Minority-carrier leakage of a junction with a nearby silicide

Statement

Let a silicide act as a perfect recombination sink at a distance d from the depletion edge of a uniformly doped region. That side of the junction contributes the saturation current density

J₀ = J_L coth(d/L), where J_L = qDnᵢ²/(NL).  (1)

Here q is the elementary charge, N the doping density and nᵢ the intrinsic density. The minority carriers have diffusivity D, lifetime τ and diffusion length L = √(Dτ). For d ≪ L,

J₀ ≈ qDnᵢ²/(Nd).  (2)

The form J_L tanh(d/L), reached in the attempt below, is wrong for a sink. It belongs to a perfectly reflecting boundary and is too small by the factor coth²(d/L).

Premises and conventions

The structure is a planar n⁺/p silicon junction with NiSi on the n⁺ side, where the minority carriers are holes. The coordinate x runs from the depletion edge on that side, x = 0, to the silicide, x = d. The distance d > 0 is taken at the bias in question. The voltage V is positive in forward bias, and current is positive along +x.

The state is steady and the injection is low. In the neutral layer N, D and τ are constant, and holes obey Boltzmann statistics and move by diffusion. Their equilibrium density is p₀ = nᵢ²/N, which defines nᵢ as the effective intrinsic density of the layer. The applied voltage falls across the depletion layer, and the quasi-Fermi levels are flat across it. The model excludes tunnelling, and generation and recombination within the depletion layer.

The excess hole density u(x) = p(x) − p₀ carries the current density J(x) = −qDu′(x). The continuity equation J′ = −qu/τ then gives

u″ = u/L².  (3)

At temperature T, with k the Boltzmann constant, the depletion edge imposes

u(0) = u₀ = p₀[exp(qV/kT) − 1].  (4)

The current entering the layer is written J(0) = J₀[exp(qV/kT) − 1], so that

J₀ = −qDp₀u′(0)/u₀.  (5)

In reverse bias with −qV ≫ kT, J(0) tends to −J₀, so J₀ is the magnitude of this side's leakage. The silicide is assumed to be a perfect sink, meaning that it holds the hole density at p₀ whatever flux reaches it.

The wrong attempt

Step 1. The general solution of (3) is

u = A cosh[(d − x)/L] + B sinh[(d − x)/L].  (6)

Step 2. "The silicon ends at the silicide, so the hole current stops there." This sets u′(d) = 0 and hence B = 0.

Step 3. Condition (4) fixes A and gives u = u₀ cosh[(d − x)/L]/cosh(d/L).

Step 4. The slope at the depletion edge is u′(0) = −(u₀/L) tanh(d/L), and (5) yields

J_W = J_L tanh(d/L).  (wrong)

The symptom

The wrong result says that bringing a sink closer lowers the leakage. For d ≪ L it becomes J_W ≈ qp₀d/τ, which vanishes as d → 0. It also vanishes as τ → ∞ at fixed d, although the silicide should still absorb holes when the silicon no longer recombines them.

A bound that needs no solution of (3) makes the contradiction definite: a perfect sink requires

J₀ ≥ J_L and J₀ ≥ qDp₀/d.  (7)

To prove it, put f = u/u₀, so that f(0) = 1 and, at the sink, f(d) = 0. Multiplying (3) by f and integrating by parts from 0 to d gives

−f′(0) = ∫(f′² + f²/L²) dx.  (8)

Since (f′ + f/L)² ≥ 0, the integrand is at least −2ff′/L, whose integral is 1/L. Separately, ∫f′ dx = −1, so the Cauchy–Schwarz inequality gives ∫f′² dx ≥ 1/d. Inserting these two lower limits on −f′(0) into (5) proves (7). Because tanh(d/L) < 1, J_W violates the first bound at every finite d.

The faulty line

The fault is in Step 2. A sink fixes the density, u(d) = 0, and leaves the flux to be determined. Holes that reach the interface recombine there with electrons, so the hole current need not vanish at x = d.

The condition u′(d) = 0 instead describes a wall that returns every hole. The profile of Step 3 accordingly leaves an excess u₀/cosh(d/L) at the silicide, where the premise demands zero. Integrating qu/τ over that profile gives (qDu₀/L) tanh(d/L), the whole of the attempt's current. The attempt has counted recombination in the silicon and assigned none to the silicide.

The mended derivation

Imposing u(d) = 0 on (6) gives A = 0. Condition (4) then fixes B:

u = u₀ sinh[(d − x)/L]/sinh(d/L).  (9)

The hole current density is

J(x) = (qDu₀/L) cosh[(d − x)/L]/sinh(d/L).  (10)

At x = 0 this equals (qDu₀/L) coth(d/L). With (4) and p₀ = nᵢ²/N, this proves (1).

Write a = d/L. The expansion a coth a = 1 + a²/3 + … proves (2) and gives its leading relative correction, a²/3. In this limit the profile is the straight line u₀(1 − x/d), and the lifetime drops out. For d ≫ L, coth a tends to 1 and J₀ tends to J_L. Both bounds in (7) hold, since coth a exceeds both 1 and 1/a. By (10), the fraction of the hole current exchanged with the silicide is J(d)/J(0) = 1/cosh a.

The two hyperbolic functions are the ends of one family. Give the interface a recombination velocity S ≥ 0, defined by −Du′(d) = Su(d), and put s = SL/D. Then B = sA in (6), and (5) gives

J₀(S) = J_L (s + tanh a)/(1 + s tanh a).  (11)

The derivative of the fraction with respect to s is (1 − tanh²a)/(1 + s tanh a)², which is positive. The leakage therefore rises from J_L tanh a at S = 0 to J_L coth a as S → ∞. The slip replaces the largest value in this family by the smallest.

Size of the error

Dividing (1) by the wrong result gives

J₀/J_W = coth²(d/L),  (12)

which approaches (L/d)² for d ≪ L. The wrong value falls short by the fraction 1/cosh²(d/L). It comes within 1 percent of the correct one when cosh(d/L) ≥ 10, that is, for d ≥ 2.99 L.

For a model of the NiSi-contacted n⁺ layer, assume N = 10¹⁹ cm⁻³, nᵢ = 10¹⁰ cm⁻³, D = 2 cm²/s and τ = 5 ns. All the values that follow belong to this model. The parameters give L = 1 µm and J_L = 3.20 × 10⁻¹⁴ A/cm².

d (nm) | correct J₀ (A/cm²) | wrong J_W (A/cm²) | J₀/J_W
10 | 3.20 × 10⁻¹² | 3.20 × 10⁻¹⁶ | 1.00 × 10⁴
20 | 1.60 × 10⁻¹² | 6.41 × 10⁻¹⁶ | 2500
50 | 6.41 × 10⁻¹³ | 1.60 × 10⁻¹⁵ | 401
100 | 3.22 × 10⁻¹³ | 3.19 × 10⁻¹⁵ | 101

At d = 20 nm, the relative correction to (2) is 1.33 × 10⁻⁴. The silicon of the n⁺ layer accounts for a fraction 2.00 × 10⁻⁴ of the hole current, and the silicide for the rest.

The distance d is varied in the figure, which shows the correct J₀, the wrong J_W and the thin-layer form (2) on logarithmic axes, with N, nᵢ, D and τ held at the model values, so that L = 1 µm. For d ≫ L both J₀ and J_W approach J_L, and the boundary condition hardly matters. As d falls below L they part in opposite directions: J₀ joins (2) and rises as 1/d, staying above both bounds in (7), while J_W falls in proportion to d.

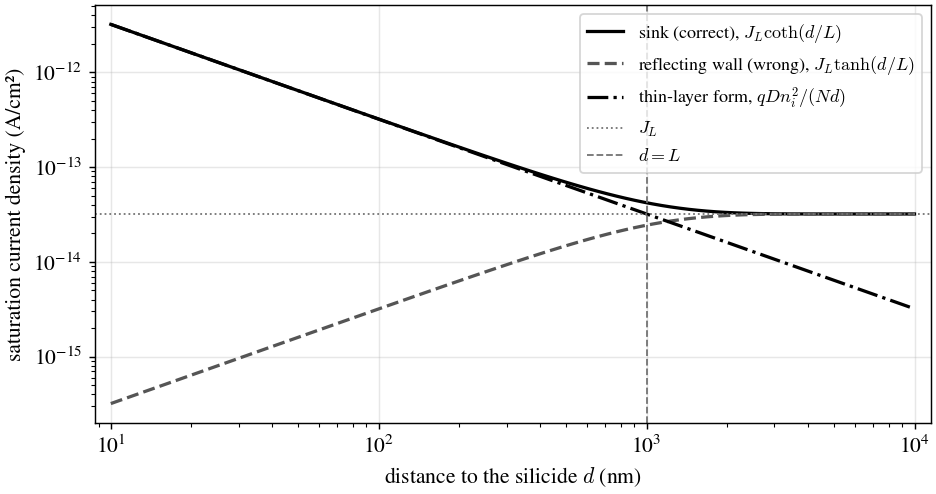

The junction leakage also includes electrons from the p side. Take that side as uniform and semi-infinite, under the same premises and with the same nᵢ. Assume an acceptor density N_A = 10¹⁷ cm⁻³, an electron diffusivity Dₙ = 20 cm²/s and a lifetime τₙ = 5 × 10⁻⁶ s, so that Lₙ = √(Dₙτₙ) = 100 µm. The thick-layer limit of (1) gives its contribution,

J_B = qDₙnᵢ²/(N_A Lₙ) = 3.20 × 10⁻¹³ A/cm².

At d = 20 nm the total is J₀ + J_B = 1.92 × 10⁻¹² A/cm². The attempt gives 3.21 × 10⁻¹³ A/cm², too small by a factor of 5.99. It also assigns the larger share to the wrong side: the n⁺ layer supplies 83.3 percent of the correct total but 0.200 percent of the wrong one.

If a thicker silicide consumes more silicon and reduces d from 20 nm to 10 nm at the same bias, the n⁺ contribution nearly doubles, whereas the attempt predicts that it nearly halves. The total diffusion leakage rises by 83.3 percent, where the attempt predicts a fall of 0.10 percent.